# Caesium enhancement of negative-ion emission: a two-state model

## Premises

The setting is O⁻ leaving caesiated tungsten. A model ion with one spinless affinity orbital stands for O⁻.

- The distance $z$ is counted from the image plane of a flat, perfectly conducting metal. The ion leaves along the normal at constant speed $v$.
- Energy zero is the vacuum level just outside the surface. The Fermi level is at $-\Phi$, and the free atom has affinity $A$.
- Caesium forms a uniform dipole layer inside the starting distance $z_0$. For $z>z_0$ it changes the work function $\Phi$ and no other parameter.
- The level has half width at half maximum $\Delta(z)=\Delta_0e^{-\gamma z}$. Its amplitude decays as $e^{-\Delta t/\hbar}$, so its population decays at the rate $2\Delta/\hbar$.
- The metal is at zero temperature. Electrons pass from metal to atom while the level lies below the Fermi level, and back while it lies above. Both transfers have the rate $2\Delta/\hbar$.

## Where the level crosses

The ion's image charge is at distance $2z$. The work needed to pull the ion from $z$ to infinity is

$$\int_z^\infty\frac{e^2}{4\pi\varepsilon_0(2z')^2}\,dz'=\frac{b}{z},\qquad b=\frac{e^2}{16\pi\varepsilon_0}.$$

The attraction lowers the energy of the ion but not that of the neutral atom, so the affinity level is

$$\varepsilon(z)=-A-\frac{b}{z}.$$

For $\Phi>A$, setting $\varepsilon(z_c)=-\Phi$ gives

$$z_c=\frac{b}{\Phi-A}=\frac{e^2}{16\pi\varepsilon_0(\Phi-A)}.$$

The level is below the Fermi level for $z<z_c$ and above it for $z>z_c$. Take $z_0<z_c$.

## Closed solution with two states

Let $p=(p_0,p_-)^T$ hold the probabilities of the neutral atom and the negative ion. Replace time by the accumulated transfer $s$, with $ds=2\Delta\,dz/(\hbar v)$. Then $dp/ds=Gp$, where

$$G_{\rm fill}=\begin{pmatrix}-1&0\\1&0\end{pmatrix}\ (z<z_c),\qquad
G_{\rm empty}=\begin{pmatrix}0&1\\0&-1\end{pmatrix}\ (z>z_c).$$

Each generator is constant in its region, so the propagators are

$$e^{sG_{\rm fill}}=\begin{pmatrix}e^{-s}&0\\1-e^{-s}&1\end{pmatrix},\qquad
e^{sG_{\rm empty}}=\begin{pmatrix}1&1-e^{-s}\\0&e^{-s}\end{pmatrix}.$$

The transfer still to come at distance $z$ is

$$K(z)=\int_z^\infty\frac{2\Delta(z')}{\hbar v}\,dz'=\frac{2\Delta(z)}{\hbar\gamma v}.$$

The filling stage therefore has $s=K(z_0)-K(z_c)$ and the emptying stage has $s=K(z_c)$. Starting with ion probability $n_0$, the two propagators in succession give

$$n_\infty=e^{-K(z_c)}-(1-n_0)\,e^{-K(z_0)}.$$

For an ion present at the start, $n_0=1$ and

$$\boxed{\,n_\infty=P=\exp\!\left[-\frac{2\Delta(z_c)}{\hbar\gamma v}\right]\,}$$

For $n_0<1$, $P$ is an upper bound. The deficit $(1-n_0)e^{-K(z_0)}$ does not depend on $\Phi$ as long as $z_c>z_0$.

## What lowering the work function does

Differentiation at fixed $v$ gives

$$\frac{d\ln P}{d\Phi}=-K(z_c)\,\frac{\gamma z_c}{\Phi-A}<0.$$

Lowering $\Phi$ moves $z_c$ outward, reduces the width at the crossing and raises $P$. As $\Phi\to A^+$, $z_c\to\infty$ and $P\to1$. The slope tends to zero in the same limit, because $e^{-\gamma z_c}$ falls faster than $z_c^2$ grows. This is saturation.

For $\Phi\le A$ there is no crossing at finite $z$. The filling stage then lasts for the whole flight, and $n_\infty=1-(1-n_0)e^{-K(z_0)}$.

## Numbers

Clean polycrystalline tungsten has $\Phi$ = 4.55 eV (compiled value, Tran 2019). The assumed work functions of the caesiated surface are 3.0, 2.5 and 2.0 eV. The other assumed parameters are $A$ = 1.5 eV, $\Delta_0$ = 1 eV, $\gamma$ = 10 nm⁻¹ and $z_0$ = 0.1 nm.

The ion has mass 16 amu and a given kinetic energy of 5 eV, so $v$ = 7.77 km/s. The image constant is $b$ = 0.360 eV nm, and $\hbar\gamma v$ = 51.1 meV.

| $\Phi$ (eV) | $z_c$ (nm) | $\Delta(z_c)$ (meV) | $P$, from $n_0=1$ | $n_\infty$, from $n_0=0$ |
|---|---|---|---|---|
| 4.55 | 0.118 | 307 | 6.02 × 10⁻⁶ | 5.46 × 10⁻⁶ |
| 3.0 | 0.240 | 90.7 | 0.0287 | 0.0287 |
| 2.5 | 0.360 | 27.3 | 0.343 | 0.343 |
| 2.0 | 0.720 | 0.747 | 0.971 | 0.971 |

The last two columns differ by $e^{-K(z_0)}$ = 5.60 × 10⁻⁷ in every row. From the first row to the last, $P$ grows by the factor 1.61 × 10⁵. These are results of the model, since they rest on its assumed parameters.

**Half survival.** Setting $K(z_c)=\ln2$ and writing $K_s=2\Delta_0/(\hbar\gamma v)$ gives

$$\Phi_{1/2}=A+\frac{b\gamma}{\ln(K_s/\ln2)}.$$

This holds for $K_s>\ln2$ and a crossing outside $z_0$. Here $\Phi_{1/2}$ = 2.39 eV.

## Comparison with the general statement

Keep the two states and the single crossing, but let $\Delta(z)$ be any width and $v(z)$ any positive speed for which the integral below converges. The same propagators give

$$n_\infty=n(z_c)\,\exp\!\left[-\int_{z_c}^{\infty}\frac{2\Delta(z)}{\hbar v(z)}\,dz\right].$$

The boxed formula follows from three choices:

1. an occupied level at the crossing, $n(z_c)=1$;
2. an exponential width;
3. a constant speed.

With $n_0=1$ the filling stage leaves the ion unchanged, so the first choice is met and the model reproduces the formula without further approximation. With $n_0=0$ the factor is $n(z_c)=1-e^{-[K(z_0)-K(z_c)]}$. On the clean surface this is 0.907, which accounts for the difference between the last two columns of the first row.

## Consequence for isotope ratios

Let two isotopes leave with equal kinetic energy and equal $A$, $\Delta_0$ and $\gamma$, both with $n_0=1$. Since $K\propto1/v\propto\sqrt m$,

$$\frac{P_{18}}{P_{16}}=\exp\!\left[-K_{16}(z_c)\left(\sqrt{\frac{m_{18}}{m_{16}}}-1\right)\right].$$

With masses 16 and 18 amu, the ratio is 0.482 at $\Phi$ = 4.55 eV and 0.998 at $\Phi$ = 2.0 eV. As $\Phi\to A^+$, $K_{16}(z_c)\to0$ and the ratio tends to 1. In this model, saturation removes the mass bias of the survival probability together with its dependence on the work function.

Both the survival probability $P_{16}$ and the isotope ratio $P_{18}/P_{16}$ flatten towards 1 as $\Phi$ is lowered towards $A$, and the ratio stays closer to 1 throughout. They are plotted against $\Phi$ for $n_0=1$ and a kinetic energy of 5 eV, with $A$ = 1.5 eV, $\Delta_0$ = 1 eV and $\gamma$ = 10 nm⁻¹ held fixed. The vertical line marks $\Phi_{1/2}$ for the lighter isotope, where half of its ions survive.

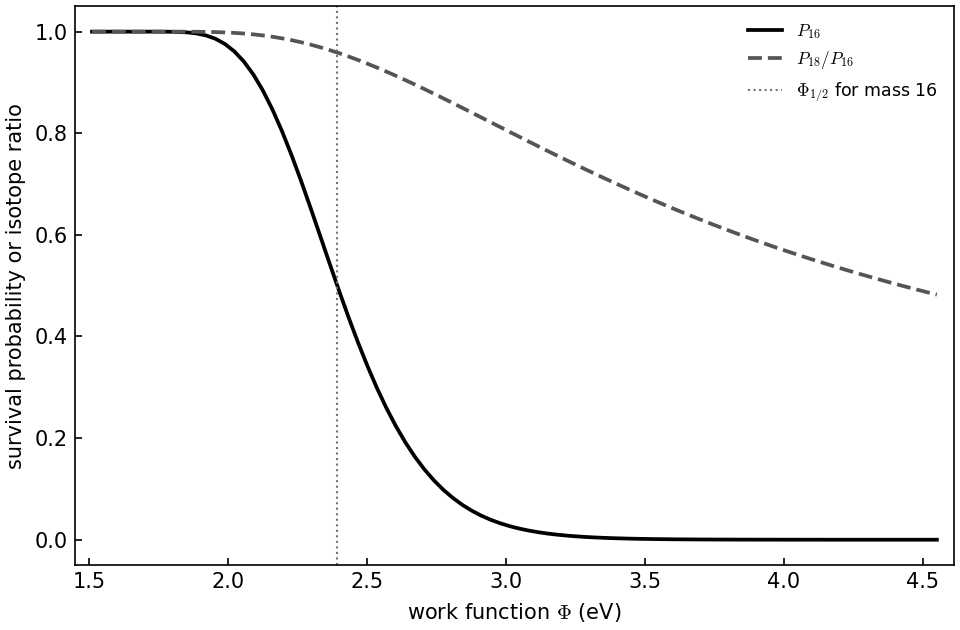

